# Step bunching on vicinal Si(111) in KOH with isopropanol: a four-step model

**Question.** When does a uniform train of receding steps become unstable, and which spacing pattern grows fastest? I want the smallest ring of steps that answers both parts, and then I compare it with a train of any length.

## Conventions and premises

I number the straight, parallel steps in their direction of motion and write $x_n$ for their positions. The terrace ahead of step $n$ has width

$$l_n=x_{n+1}-x_n .$$

Step $n$ consumes this terrace and leaves behind the terrace of width $l_{n-1}$. I take the step speed to depend on the two present widths alone:

$$\dot x_n=F(l_n)+B(l_{n-1}),$$

with $F$ and $B$ differentiable. Steps are neither created nor destroyed, and they keep their order. Subtracting the speeds of neighbouring steps gives

$$\dot l_n=F(l_{n+1})+B(l_n)-F(l_n)-B(l_{n-1}).\tag{1}$$

Equal widths $l_n=l$ solve (1). I set $l_n=l+\delta_n$ and keep first order in $\delta_n$. With $F'$ and $B'$ taken at $l$,

$$\dot\delta_n=F'\delta_{n+1}+(B'-F')\delta_n-B'\delta_{n-1}.\tag{2}$$

## How few steps suffice

I close the train into a ring of $N$ steps, so that $\delta_{n+N}=\delta_n$. The total width is fixed, hence $\sum_n\delta_n=0$. The allowed phases per step are $q=2\pi m/N$ with integer $m$, and $q=0$ is excluded by the fixed total width.

- $N=2$ leaves $q=\pi$, which is step pairing, with no competitor.
- $N=3$ leaves $q=\pm2\pi/3$, with no pairing mode.
- $N=4$ leaves $q=\pi$ and $q=\pm\pi/2$.

Four steps are therefore the smallest ring in which pairing competes with another pattern.

## Linear solution for four steps

I abbreviate $g=B'-F'$ and $p=B'+F'$. For four steps, (2) is $\dot{\boldsymbol\delta}=M\boldsymbol\delta$ with

$$M=\begin{pmatrix} g&F'&0&-B'\\ -B'&g&F'&0\\ 0&-B'&g&F'\\ F'&0&-B'&g\end{pmatrix}.$$

Its characteristic polynomial factorises:

$$\det(s-M)=s\,(s-2g)\,\big[(s-g)^2+p^2\big].$$

The root $s=0$ belongs to the excluded uniform change of width. The other three roots give the full solution at fixed total width,

$$\delta_n(t)=A(-1)^n e^{2gt}+C\,e^{gt}\cos\!\left(\frac{\pi n}{2}+pt+\varphi\right),$$

with $A$, $C$ and $\varphi$ set by the initial widths.

Both patterns grow if $g>0$, and both decay if $g<0$. At $g=0$ their linear amplitudes stay constant. So the four-step train is linearly unstable exactly when $B'>F'$, and pairing then grows at twice the rate of its competitor.

## An isopropanol law with numbers

Now I need a concrete $F$ and $B$. I assume that isopropanol adsorption makes each terrace's contribution to the step speed fall exponentially with terrace width:

$$F(l)=v_0+f e^{-l/\lambda},\qquad B(l)=b\,e^{-l/\lambda}.$$

The assumed parameters are $v_0=$ 2 nm/s, $f=$ 3 nm/s, $b=$ 0.5 nm/s and $\lambda=$ 10 nm. I set the mean terrace width to $l=$ 20 nm. All numbers below are results of this model, not measured properties of silicon.

The slopes are

$$F'=-\frac{f}{\lambda}e^{-l/\lambda},\qquad B'=-\frac{b}{\lambda}e^{-l/\lambda},$$

so that

$$g=\frac{f-b}{\lambda}e^{-l/\lambda}.$$

Here the criterion $B'>F'$ reads $f>b$: the train bunches when widening the consumed terrace slows the step more than widening the terrace left behind.

Numerically, $F'=$ −0.0406 s⁻¹ and $B'=$ −0.00677 s⁻¹. The uniform train recedes at 2.47 nm/s. Its modes are:

| $q$ | $\mathrm{Re}\,s$ (s⁻¹) | $\mathrm{Im}\,s$ (s⁻¹) |
|---|---:|---:|
| $\pi/2$ | 0.0338 | −0.0474 |
| $\pi$ | 0.0677 | 0 |
| $3\pi/2$ | 0.0338 | 0.0474 |

The ratio of the pairing amplitude to the competing amplitude grows as $e^{gt}$. It doubles every $\ln2/g=$ 20.5 s while the linear equation is used.

## Pairing beyond first order

The alternating pattern can be followed without linearising. I put

$$l_1=l_3=l+u,\qquad l_2=l_4=l-u .$$

Equation (1) preserves this alternation and gives

$$\dot u=F(l-u)+B(l+u)-F(l+u)-B(l-u).$$

With the isopropanol law this becomes

$$\dot u=\sigma\lambda\sinh\frac{u}{\lambda},\qquad \sigma=2g .$$

Since $\frac{d}{dt}\ln\tanh\frac{u}{2\lambda}=\dot u/[\lambda\sinh(u/\lambda)]=\sigma$, the solution is

$$\tanh\frac{u(t)}{2\lambda}=e^{\sigma t}\tanh\frac{u_0}{2\lambda},\qquad 0<u_0<l .\tag{3}$$

For small $u/\lambda$, (3) reduces to $u=u_0e^{2gt}$, the pairing mode of the linear solution. Equation (3) also shows that, for this law, the sign of $f-b$ decides between growth and decay at every alternating amplitude below $l$.

I start from $u_0=$ 1 nm and evaluate after 20 s. The second row exchanges the values of $f$ and $b$, which reverses the sign of $\sigma$.

| Case | $u$ from (3) (nm) | $u_0e^{\sigma t}$ (nm) |
|---|---:|---:|
| $f>b$ | 3.92 | 3.87 |
| values exchanged | 0.258 | 0.258 |

For $f>b$ the narrow terraces vanish when $u=l$. Equation (3) gives the time

$$t_*=\frac1\sigma\ln\frac{\tanh(l/2\lambda)}{\tanh(u_0/2\lambda)},$$

which is 40.3 s. Extending the linear law to $u=l$ gives $\ln(l/u_0)/\sigma=$ 44.3 s. The nonlinear time is shorter because $\tanh(z)/z$ decreases for $z>0$. At $t_*$ the steps have met in pairs, and the premise of separate steps ends there.

## Comparison with a train of any length

For general differentiable $F$ and $B$, I insert $\delta_n\propto e^{iqn+st}$ into (2):

$$s(q)=F'(e^{iq}-1)+B'(1-e^{-iq}).$$

Its real and imaginary parts are

$$\mathrm{Re}\,s=-(F'-B')(1-\cos q),\qquad \mathrm{Im}\,s=(F'+B')\sin q .$$

At $q=\pi/2$ and $q=\pi$ these return the four-step rates $g$ and $2g$. The factor $1-\cos q$ is positive for every $q$ that is not a multiple of $2\pi$. Hence all nonuniform modes share the sign of $B'-F'$, and the criterion found with four steps holds for every ring with $N\ge2$ and for the infinite train.

The factor reaches its maximum, 2, at $q=\pi$. Pairing is therefore the fastest-growing mode in the infinite train and in every ring with even $N$. A ring with odd $N$ does not admit $q=\pi$; its fastest modes are $q=\pi(1\pm1/N)$, with growth rate

$$(B'-F')\left[1+\cos\frac{\pi}{N}\right],$$

which tends to the pairing rate $2(B'-F')$ as $N\to\infty$.

Which spacing pattern grows fastest, and when does none grow? The growth rate $\mathrm{Re}\,s$ of the isopropanol law is plotted against the phase per step for three values of $b$, with $f=$ 3 nm/s, $\lambda=$ 10 nm and $l=$ 20 nm held fixed; the points are the four-step modes at $b=$ 0.5 nm/s. For $b<f$ the rate rises all the way to pairing at $q=\pi$, for $b=f$ it is zero at every phase, and for $b>f$ every nonuniform pattern decays, pairing fastest.

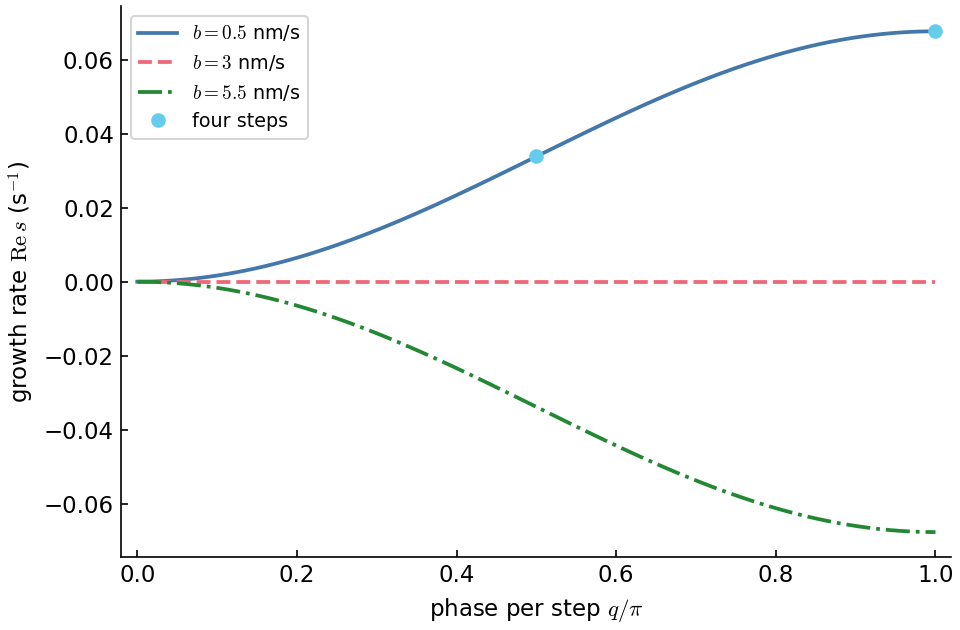

